\section*{How close must a stationary uniformity mask be to a rotating wafer?}

I deposit a Ta$_2$O$_5$ memory-oxide film by ion-beam sputtering on a flat, rotating 300 mm wafer. A thin stationary mask evens out the thickness. With local flux $F(r,\varphi)$ and azimuthal mean $F_m(r)$, I choose the blocked arc $\mathcal B(r)$ from
\begin{equation}
\int_{\mathcal B(r)}F(r,\varphi)\,d\varphi=2\pi\,[F_m(r)-F_0],\qquad 0<F_0\le \min_r F_m(r).
\end{equation}
For an axisymmetric flux $F(r)$ the total blocked angle is then
\begin{equation}
B(r)=2\pi\left[1-\frac{F_0}{F(r)}\right].
\end{equation}
This takes the mask to lie at the wafer surface. Mine is 10 mm in front of it. The target centre is on the rotation axis, 600 mm from the wafer, and the design thickness is 40 nm. What does the gap do to the film, and which gap would keep the thickness error at 0.1\%?

\section*{Answer}

In the model below, where the flux falls outwards, the gap makes the film thinner towards the edge. The loss at the rim is 0.389\%, or 0.155 nm. You can remove it by rescaling the mask.

\subsection*{Where the zero gap enters}

Let the deposition time be a whole number of turns, and let thickness be proportional to the arriving flux. A wafer point at radius $r$ then receives the mean flux
\begin{equation}
G(r)=\frac{1}{2\pi}\left[\int_0^{2\pi}F\,d\varphi-\int_{\text{shadow}}F\,d\varphi\right].
\end{equation}
Setting $G=F_0$ gives your first equation, but for the arc of the \emph{shadow on the wafer}. Your design uses that arc as the arc of the \emph{mask} at the same radius. This step is where the zero gap enters.

\subsection*{The shadow with a gap}

Keep the flux axisymmetric. Treat the source as a point on the axis at height $H$ above the wafer, with straight flight paths. Place the mask in the parallel plane at height $g<H$, and define $\varepsilon=g/H$.

A path from the source to wafer radius $r$ keeps its azimuth. Its distance from the axis grows linearly from $0$ at height $H$ to $r$ at height $0$, so it crosses the mask plane at
\begin{equation}
\rho=(1-\varepsilon)\,r .
\end{equation}
The angle blocked at wafer radius $r$ is therefore $B(\rho)$, not $B(r)$. With your mask shape,
\begin{equation}
G(r)=F(r)\left[1-\frac{B(\rho)}{2\pi}\right]
=F_0\,\frac{F(r)}{F\big((1-\varepsilon)r\big)} .
\end{equation}
Expanding the denominator, $F((1-\varepsilon)r)=F(r)-\varepsilon rF'(r)+O(\varepsilon^2)$, gives the first correction:
\begin{equation}
\boxed{\;\frac{G(r)}{F_0}=1+\frac{g}{H}\,\frac{d\ln F}{d\ln r}+O(\varepsilon^2)\;}
\end{equation}
The chosen level $F_0$ cancels from the relative error. If $F$ falls outwards, $B$ is larger at smaller radii. The gap projects these wider parts of the mask outwards, and they block too much.

\subsection*{Size for your wafer}

Assume that the source emits per unit solid angle in proportion to $\cos^n\theta$, with $\theta$ measured from the axis and an assumed exponent $n=1$. The inverse-square law and the tilt of the arriving path to the wafer normal contribute three more powers of $\cos\theta=H/\sqrt{H^2+r^2}$:
\begin{equation}
F(r)=F(0)\left(1+\frac{r^2}{H^2}\right)^{-(n+3)/2}.
\end{equation}
The first-order thickness error is then
\begin{equation}
\frac{G(r)}{F_0}-1\simeq-(n+3)\,\frac{g}{H}\,\frac{r^2}{H^2+r^2},
\end{equation}
while the full ratio is
\begin{equation}
\frac{G(r)}{F_0}=\left[1-(2\varepsilon-\varepsilon^2)\frac{r^2}{H^2+r^2}\right]^{(n+3)/2}.
\end{equation}
The loss grows with $r$, so the rim, at $r=R=150$ mm, is the worst place.

\begin{center}
\begin{tabular}{lr}
Quantity in the model & Value\\
\hline
Rim loss relative to centre, no mask & 11.4\%\\
Blocked angle at centre for $F_0=F(R)$ & 41.1$^\circ$\\
Rim loss from the gap, first order & 0.392\%\\
Rim loss from the gap, full ratio & 0.389\%\\
\end{tabular}
\end{center}

For a permitted fractional loss $\tau$ at the rim, the first-order formula gives
\begin{equation}
g=\frac{\tau H\,(H^2+R^2)}{(n+3)R^2}.
\end{equation}
With $\tau=0.1$\%, this is 2.55 mm.

The thickness error $G(r)/F_0-1$ from the full ratio is plotted against wafer radius for your present gap of 10 mm and for the reduced gap of 2.55 mm, with $H=600$ mm and $n=1$ held fixed. With the present gap, the film passes the permitted loss of 0.1\% about halfway to the rim. With the reduced gap, it reaches that limit only at the rim.

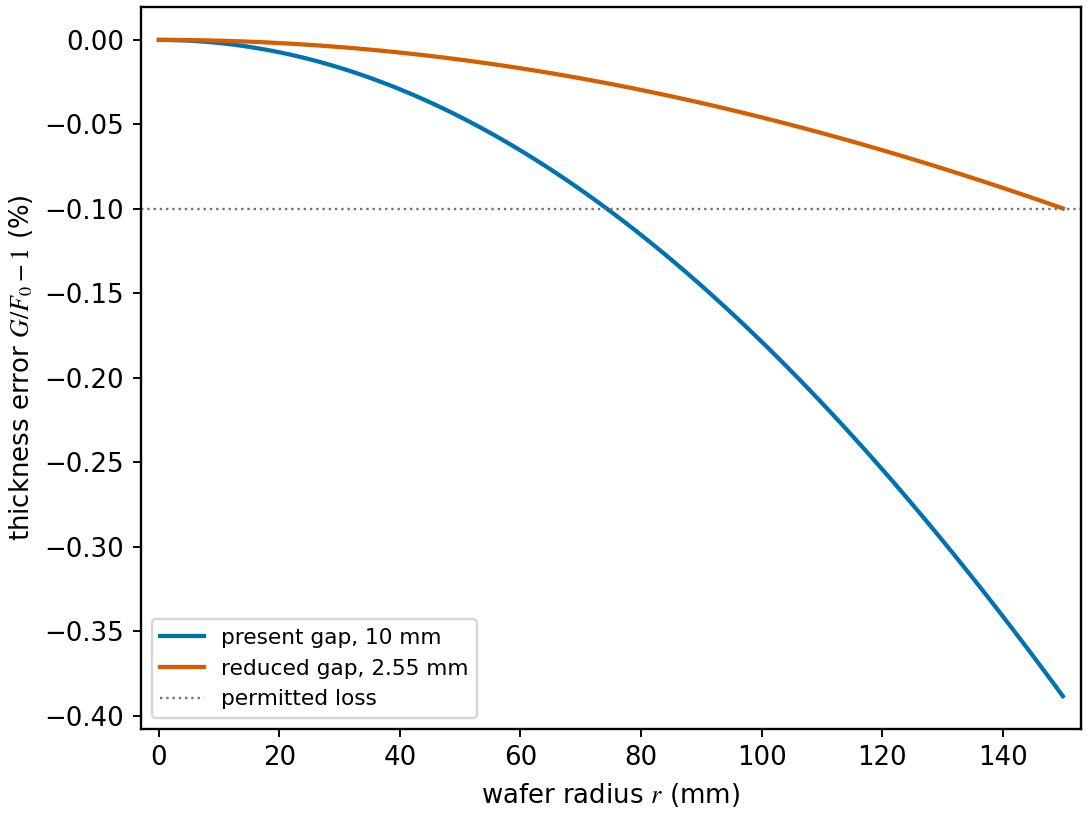

\subsection*{Keeping the present gap}

Choose the mask angle so that its projected shadow, rather than the mask itself, has the required arc:
\begin{equation}
B_g(\rho)=2\pi\left[1-\frac{F_0}{F\big(\rho/(1-\varepsilon)\big)}\right],\qquad 0<\rho\le(1-\varepsilon)R .
\end{equation}
At $\rho=(1-\varepsilon)r$ the blocked angle is $2\pi[1-F_0/F(r)]$, hence $G(r)=F_0$ at every radius $0<r\le R$. In practical terms, keep each angular width and multiply its radius by $1-g/H=0.9833$. Under the stated source and flight-path assumptions, this removes the gap error to all orders in $g/H$.